# Etching a contact away from under a particle

A particle touches a flat substrate over a disc of radius $a$. How deep must an isotropic etch go before the contact is gone, and how wide is the gap after that?

## The model

The setting is a model of a tungsten particle on germanium in dilute peroxide, with these premises:

- The substrate etches at a constant rate $R$ in all directions. Its depth far from the particle is $h=Rt$.
- The particle etches isotropically at the rate $\sigma R$. An inert particle has $\sigma=0$.
- Fresh etchant reaches every exposed surface at once, and neither rate depends on the other solid.
- The particle is held at a fixed height. Near the contact its lower face is flat, and outside the disc a liquid film of vanishing thickness separates it from the substrate.
- All other surfaces are so far away that their etch fronts do not reach the region studied.

A point dissolves at the shortest travel time from an initially exposed surface. Let $r$ be the distance from the contact axis and $z$ the depth below the original contact plane.

## Dimensional analysis

**Predict:** the gap $G$ on the axis depends on $a$, $R$, $t$ and $\sigma$. How many dimensionless groups are there?

Five quantities in two dimensions, length and time, leave three groups:

$$\frac{G}{a}=F\!\left(\frac{Rt}{a},\,\sigma\right).$$

Rate and time enter through $h=Rt$ alone. At fixed $\sigma$, the time that frees the particle is therefore proportional to $a/R$. Geometry must supply the factor.

## The substrate front

Take $\sigma<1$. A detour through the particle is longer than the straight path and nowhere faster, so it cannot reach a substrate point first. For $r<a$ the nearest exposed point is on the contact edge, at distance $\sqrt{(a-r)^2+z^2}$. Setting this equal to $h$ gives the etched surface

$$z(r)=\sqrt{h^2-(a-r)^2},\qquad a-h\le r\le a,\quad r\ge 0.$$

**Predict:** what contact radius remains, and when does it vanish?

The remaining radius is $a-h$, so

$$\boxed{h_{\text{free}}=a},\qquad t_{\text{free}}=\frac aR .$$

For $h>a$ the substrate surface on the axis lies below the contact plane by

$$\boxed{g=\sqrt{h^2-a^2}} .$$

For an inert particle, $G=g$.

## Small and large etch depth

**Shallow etch, $h\ll a$.** The fraction of contact area removed is

$$1-\frac{(a-h)^2}{a^2}=\frac{2h}{a}-\frac{h^2}{a^2}.$$

The leading term is linear, and the correction is negative because the perimeter shrinks.

**Just after release.** Put $h=a(1+\varepsilon)$.

**Predict:** does the gap start in proportion to $\varepsilon$?

It does not. Since $g^2=a^2(2\varepsilon+\varepsilon^2)$,

$$g= a\sqrt{2\varepsilon}\left(1+\frac{\varepsilon}{4}+\dots\right).$$

The opening speed $dg/dt=Rh/g$ diverges as $h\to a$ from above.

**Deep etch, $h\gg a$.** Expanding the root gives

$$g= h-\frac{a^2}{2h}+\dots$$

The contact leaves a bump of height $h-g\approx a^2/(2h)$, which falls as the etch goes on.

**Crossover.** The two terms in $2\varepsilon+\varepsilon^2$ are equal at $\varepsilon=2$, that is at $h=3a$, where $g=2\sqrt2\,a$.

The crossover between the two terms is seen when the scaled gap $g/a$ is plotted against $\varepsilon=h/a-1$ on logarithmic axes, a form that holds for every contact radius. The full result follows $\sqrt{2\varepsilon}$ just after release and approaches the line $\varepsilon$ for a deep etch. The two single-term lines cross at $\varepsilon=2$, where the full gap is larger than either by a factor $\sqrt2$.

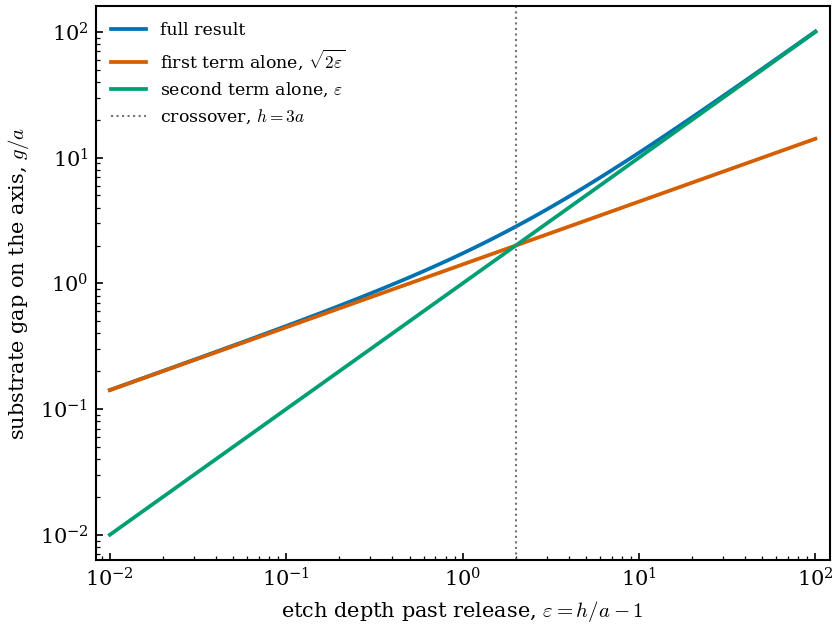

The same formulas give the regimes of $a$ at fixed $h$. A small contact lowers the gap by $a^2/(2h)$, and a contact with $a>h$ still holds over the radius $a-h$.

## Asking for a clearance

Suppose the substrate gap must reach a value $g_c$. Inverting the result gives $h_c=\sqrt{a^2+g_c^2}$, with the limits

$$h_c\approx a+\frac{g_c^2}{2a}\quad(g_c\ll a),\qquad h_c\approx g_c+\frac{a^2}{2g_c}\quad(g_c\gg a).$$

The two lengths contribute equally at $g_c=a$, where $h_c=\sqrt2\,a$.

## When the particle also etches

**Predict:** for $0<\sigma<1$, does a dissolving particle come free earlier?

The contact edge moves inward at the faster of the two rates, which is still $R$. The freeing depth stays at $a$, but the particle's lower face now recedes upward by some height $p$ on the axis.

The quickest attack on that height runs along the interface to a radius $x$ at rate $R$, then straight through the particle at rate $\sigma R$. Multiplied by $R$, the travel time is

$$a-x+\frac{\sqrt{x^2+p^2}}{\sigma},\qquad 0\le x\le a.$$

Its derivative vanishes at $x=\sigma p/\sqrt{1-\sigma^2}$. Substituting this and setting the minimum equal to $h$ gives

$$p=\frac{\sigma(h-a)}{\sqrt{1-\sigma^2}},\qquad a\le h\le\frac{a}{\sigma^2}.$$

At the upper limit $x=a$. For deeper etching the direct path from the contact edge wins, and $p=\sqrt{\sigma^2h^2-a^2}$. The two forms agree at the crossover $h=a/\sigma^2$. The full gap is $G=g+p$.

The regimes of $\sigma$ at fixed $h>a$ are:

- **Small $\sigma$:** $p=\sigma(h-a)(1+\sigma^2/2+\dots)$.
- **Near equal rates:** with $\sigma=1-\delta$ and $\delta\to0^+$, the direct form gives $p= g-\delta h^2/g+\dots$
- **Large $\sigma$:** for $\sigma>1$ the particle's front leads along the interface, and release occurs when $\sigma h=a$. Hence $h_{\text{free}}=a/\sigma$.

The freeing depth changes from $a$ to $a/\sigma$ at $\sigma=1$.

For very deep etching with $0<\sigma<1$, the direct form becomes $p=\sigma h-a^2/(2\sigma h)+\dots$

## Numbers for the model

Take a contact radius of 40 nm, an assumed substrate rate of 0.2 nm/s and an assumed rate ratio $\sigma$ = 0.2. The results belong to this model, since both rate parameters are assumed.

**Predict:** when does the contact vanish?

It vanishes after 200 s. The table follows the etch through release to the crossover at $h=3a$.

| Time (s) | $h$ (nm) | Contact radius (nm) | $g$ (nm) | $p$ (nm) | $G$ (nm) |
|---|---|---|---|---|---|
| 100 | 20 | 20 | closed | closed | closed |
| 200 | 40 | 0 | 0 | 0 | 0 |
| 300 | 60 | none | 44.7 | 4.08 | 48.8 |
| 600 | 120 | none | 113 | 16.3 | 129 |

The particle's recess changes to its direct form at $h$ = 1000 nm, beyond the last row.

Now require a substrate gap of 10 nm.

**Predict:** must the etch go deeper than $a$ by that same amount?

The exact inversion asks for 1.23 nm beyond release, or 6.16 s more etching. The leading correction $g_c^2/(2a)$ gives 1.25 nm. The extra depth is smaller than the gap it opens because $g$ starts as a square root.

## Check yourself

Double the contact radius and keep both rates. What happens to the release time, and to the extra depth needed for the same small clearance?

The release time doubles, since $t_{\text{free}}=a/R$. The extra depth halves to leading order, since it is $g_c^2/(2a)$.